Dear Clara,

The spread you can allow in the copper recess rests on an assumption that is easy to pass over: that the mean gap sits at the centre of the allowed window. Here is what changes when it does not.

**Where centring enters**

Let the gap of a pad pair be the sum of its two recesses. Take the $N$ gaps as independent and normal with standard deviation $\sigma$, and let the window have full width $w$. If the common mean lies a distance $d$ from the window centre, one pair falls inside with probability

$$P(\sigma,d)=\tfrac12\left[\operatorname{erf}\frac{w/2+d}{\sqrt2\,\sigma}+\operatorname{erf}\frac{w/2-d}{\sqrt2\,\sigma}\right],$$

and the yield, with every pair required to be inside, is $Y=P^N$. Centring means $d=0$. The two terms then coincide and

$$Y=\left[\operatorname{erf}\frac{w}{2\sqrt2\,\sigma_0}\right]^N,$$

where $\sigma_0$ is the spread allowed at yield $Y$.

Put $a=w/(2\sigma_0)$. For fixed $Y$ between 0 and 1 and $N\to\infty$, the tail $1-P$ approaches $-\ln Y/N$, while $\operatorname{erfc}(a/\sqrt2)\sim\sqrt{2/\pi}\,e^{-a^2/2}/a$. Taking logarithms gives $a^2/2+\ln a=\ln N+O(1)$, hence $\sigma_0\sim w/(2\sqrt{2\ln N})$.

**The first correction**

$P$ is even in $d$, so the linear term vanishes. With $\varphi=e^{-w^2/(8\sigma^2)}/\sqrt{2\pi}$, the expansion is

$$P(\sigma,d)=P(\sigma,0)-\frac{w\varphi}{2\sigma^3}\,d^2+O(d^4),\qquad \frac{\partial P(\sigma,0)}{\partial\sigma}=-\frac{w\varphi}{\sigma^2}.$$

Holding $Y$ and $N$ fixed holds $P$ fixed. The change in $\sigma$ must therefore cancel the $d^2$ term:

$$\sigma=\sigma_0-\frac{d^2}{2\sigma_0}+O(d^4),\qquad\text{or}\qquad \sigma^2+d^2=\sigma_0^2+O(d^4).$$

To this order, the yield fixes the mean-square distance of the gap from the window centre. An offset uses up part of that budget.

**Your pads**

For $N=$ 10000 pairs, $w=$ 15 nm and an assumed target yield of 0.9, the centred equation gives $\sigma_0=$ 1.70 nm. The large-$N$ form gives 1.75 nm. I assume two offsets, and compare the quadratic correction with the numerical solution of $P(\sigma,d)^N=Y$:

| Assumed offset $d$ (nm) | Cut in $\sigma$, quadratic (nm) | Cut in $\sigma$, full equation (nm) | Yield if $\sigma$ stays at $\sigma_0$ |
|---|---|---|---|
| 0.2 | 0.0117 | 0.0114 | 0.887 |
| 1 | 0.294 | 0.174 | 0.509 |

At the smaller offset the quadratic cut is 0.69 percent of $\sigma_0$, and it agrees with the full equation to within 5 percent. At the larger offset it overstates the cut, so use the full equation there.

How far can the offset grow before the quadratic correction stops being a good guide to the allowed spread? The plot shows $\sigma$ against $d$ from both the full equation and the quadratic correction, with $N=$ 10000 pairs, $w=$ 15 nm and $Y=$ 0.9 held fixed. The two curves start together at $\sigma_0$ and are hard to tell apart at small offsets, but the quadratic one then falls increasingly below the full one.

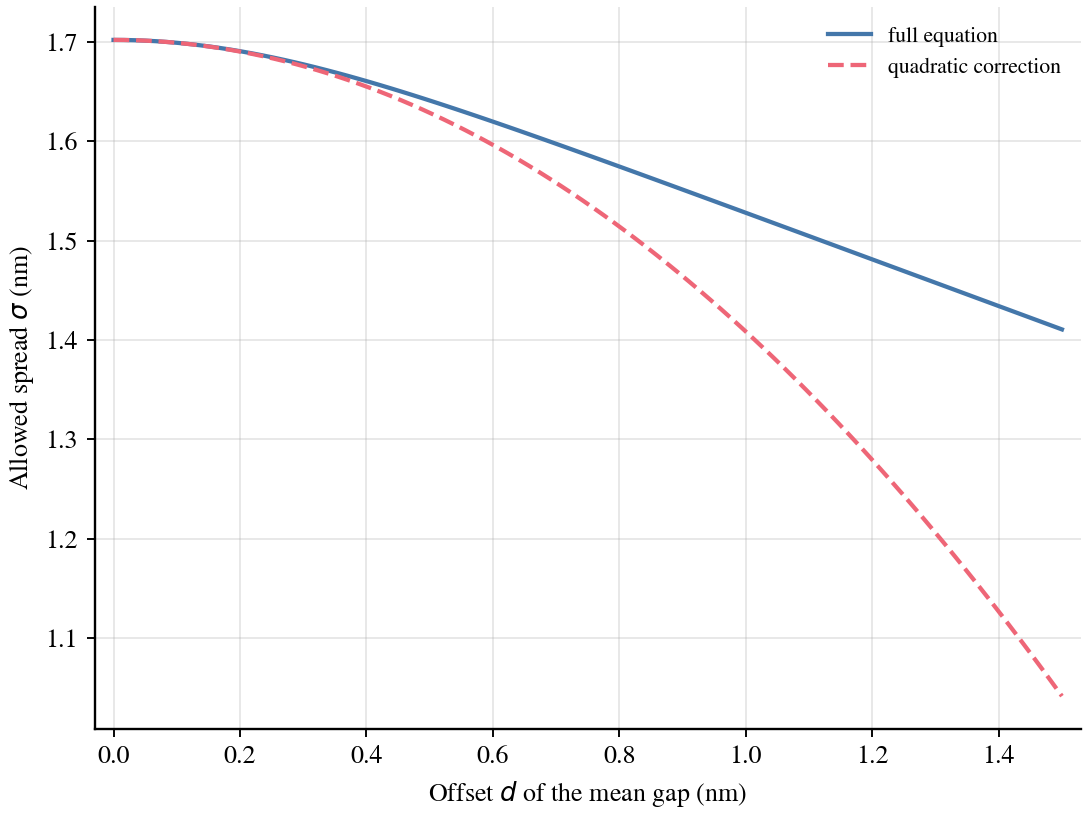

To turn this into a recess specification, suppose the two recesses of a pair are independent with equal standard deviation $s$. Their variances add, so $s=\sigma/\sqrt2$. The full equation then allows $s=$ 1.20 nm at the smaller offset and 1.08 nm at the larger, against 1.20 nm when centred. The offset $d$ is the sum of the signed errors in the two mean recesses, so equal and opposite errors cancel.